\paragraph{Premises.}
Nuclei of spin $I\ge1$, quadrupole moment $Q$ and Larmor frequency $\omega_0$ occupy cubic sites of an insulator, with the magnetic field along $z$. The electric field gradient $V_{ij}$ changes the quantum number $m$ by $\mu=1,2$ through
\begin{equation}
H'=\frac{eQ}{4I(2I-1)}\sum_\mu\left(V_\mu^*A_\mu+V_\mu A_\mu^\dagger\right),
\end{equation}
where $A_1=I_+I_z+I_zI_+$, $A_2=I_+^2$, $V_1=V_{xz}+iV_{yz}$ and $V_2=(V_{xx}-V_{yy})/2+iV_{xy}$. We take $V_\mu=F_\mu\epsilon+G_\mu(\epsilon^2-\langle\epsilon^2\rangle)$. The scalar strain $\epsilon$ comes from three harmonic Debye branches (speed $v$, mass density $\rho$, cutoff $\omega_D=k_B\Theta/\hbar$, occupation $n$ at temperature $T$). In volume $\Omega$ each mode contributes $\hbar\omega(2n+1)/(2\rho v^2\Omega)$ to $\langle\epsilon^2\rangle$. Each process is treated by the golden rule, to leading order in $\hbar\omega_0/k_BT$ and $\omega_0/\omega_D$.

\paragraph{Result.}
If spin--spin coupling that conserves total $I_z$ maintains a spin temperature within one isotope,
\begin{equation}\label{rate}
\frac1{T_1}=\frac{e^2Q^2}{40\hbar^2}\,\frac{2I+3}{I^2(2I-1)}\,(J_1+4J_2),
\end{equation}
with direct and Raman terms
\begin{equation}\label{spec}
J_\mu=\frac{3|F_\mu|^2(\mu\omega_0)^2k_BT}{2\pi\rho v^5}
+\frac{9\hbar^2|G_\mu|^2\omega_D^7}{2\pi^3\rho^2v^{10}}\,f(\tau).
\end{equation}
Here $\tau=T/\Theta$ and
\begin{equation}\label{f}
f=\int_0^{\omega_D}\frac{\omega^6n(n+1)}{\omega_D^7}\,d\omega
=\tau^7\int_0^{1/\tau}\frac{x^6\,dx}{4\sinh^2(x/2)}.
\end{equation}
For small $\tau$, $f\simeq16\pi^6\tau^7/21$; for large $\tau$, $f\simeq\tau^2/5-1/84$, which is 4.1\% low at $\tau=1/2$.

For $I=3/2$, $1/T_1=\frac25(W_1+4W_2)$ with $W_\mu=e^2Q^2J_\mu/(12\hbar^2)$. Uncoupled spins instead have three rates: $2W_1$, $2W_2$, $2(W_1+W_2)$.

\paragraph{Proof.}
The mode density $3\Omega\omega^2/(2\pi^2v^3)$ gives, for $|\omega|<\omega_D$,
\begin{equation}
S(\omega)=\int\langle\epsilon(t)\epsilon(0)\rangle e^{i\omega t}dt
=\frac{3\hbar}{2\pi\rho v^5}\,\frac{\omega^3}{1-e^{-\hbar\omega/k_BT}}.
\end{equation}
By Wick's theorem the spectrum of $V_\mu$ at $\mu\omega_0$ is $|F_\mu|^2S(\mu\omega_0)+(|G_\mu|^2/\pi)\int S(\omega)S(-\omega)\,d\omega$ to leading order, which is (\ref{spec}). The limits of $f$ follow from the complete integral $6!\,\zeta(6)$ and from $1/[4\sinh^2(x/2)]=x^{-2}-1/12+\dots$

The transition rates are
\begin{equation}
w_{m,m+\mu}=\left[\frac{eQ}{4I(2I-1)\hbar}\right]^2|\langle m+\mu|A_\mu|m\rangle|^2J_\mu.
\end{equation}
Population deviations obey $\dot p_m=\sum_{m'}w_{mm'}(p_{m'}-p_m)$ with symmetric $w$. A spin temperature makes $p_m\propto m$; multiplying by $m$ and summing gives $1/T_1=\sum_{m,\mu}\mu^2w_{m,m+\mu}/\sum_m m^2$. Then $\mathrm{Tr}\,A_\mu A_\mu^\dagger=\frac25(2I-1)(2I+3)\,\mathrm{Tr}\,I_z^2$ yields (\ref{rate}).

For $I=3/2$ the nonzero squared elements equal 12, and $w_{-1/2,1/2}=0$. In order of decreasing $m$, the vectors $(1,-1,1,-1)$, $(1,1,-1,-1)$ and $(1,-1,-1,1)$ decay at the three stated rates.

\paragraph{Question.}
A model III--V semiconductor has two spin-3/2 isotopes, A and B, on one sublattice. Assume $\Theta=$ 300 K, $v=$ 3000 m/s, $\rho=$ 5000 kg/m$^3$, $|F_\mu|=|G_\mu|$, $|G_2/G_1|=$ 0.5, and $\omega_0/2\pi=$ 50 MHz for A. Assume B/A ratios $q=$ 0.6 for $Q$ and $g=$ 1.3 for $\omega_0$. How does the rate of A respond to each change below?

\paragraph{Reasoning.}
Let $d$ be the direct share of the rate. By (\ref{f}), $f/\tau^7$ falls with $\tau$, while $f/\tau^2$ rises because $\sinh y/y$ increases with $y=\hbar\omega/2k_BT$.

At which temperatures does each process control the rate of A? The plot shows $1/T_1$ and its two terms from (\ref{rate})--(\ref{f}), relative to the total rate at $T=\Theta=$ 300 K, with $\omega_0/2\pi=$ 50 MHz and the other assumed parameters fixed. The direct term, linear in $T$, dominates below 3.7 K; above that the Raman term takes over, rising first as $T^7$ and bending toward $T^2$ as $T$ approaches $\Theta$.

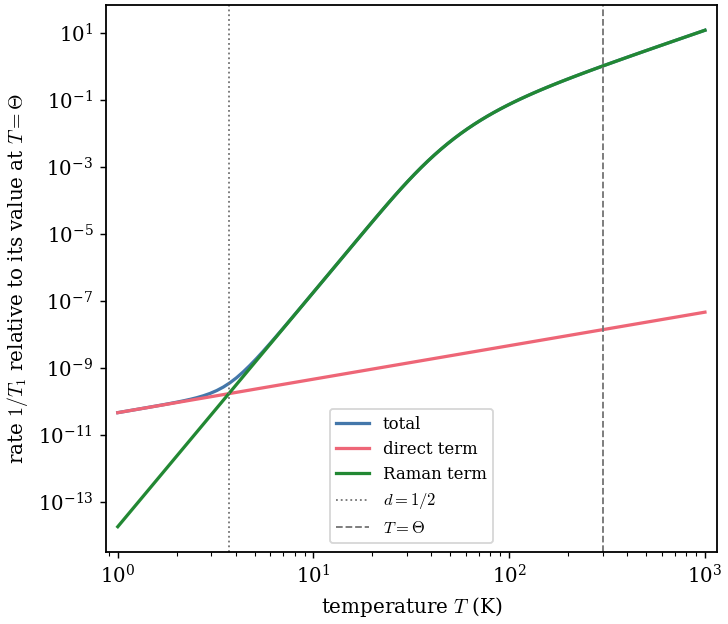

\begin{enumerate}
\item Substituting B multiplies the rate by $q^2[1+(g^2-1)d]$, between 0.360 (Raman) and 0.608 (direct): relaxation slows.
\item Doubling the field quadruples the direct term alone, giving $1+3d$.
\item Halving $T$ halves the direct term and divides the Raman term by between $2^2$ and $2^7$.
\item Raising $v$ at fixed densities and couplings raises $\omega_D\propto v$. The direct term falls as $v^{-5}$, the Raman term as $v^{-3}f$, between $v^{-5}$ and $v^{-10}$.
\item Removing the spin temperature slows recovery from equal populations. Expanding $m$ in the vectors above gives the magnetization deficit $\frac15e^{-2W_1t}+\frac45e^{-2W_2t}$, at least $e^{-t/T_1}$ by convexity.
\end{enumerate}

\paragraph{Calculation.}
Equations (\ref{rate})--(\ref{f}) give the model's direct share and ratios of new to old rate:

\begin{center}
\begin{tabular}{lccc}
Initial $T$ & 300 K & 30 K & 3 K\\
\hline
Direct share $d$ & 1.35 × 10⁻⁸ & 3.99 × 10⁻⁶ & 0.777\\
A replaced by B & 0.360 & 0.360 & 0.553\\
Field doubled & 1.00 & 1.00 & 3.33\\
$T$ halved & 0.211 & 0.00896 & 0.390\\
$v$ multiplied by 1.1 & 0.613 & 0.408 & 0.568
\end{tabular}
\end{center}

At 300 K, removing the spin temperature raises the deficit at $t=T_1$ from 0.368 to 0.445.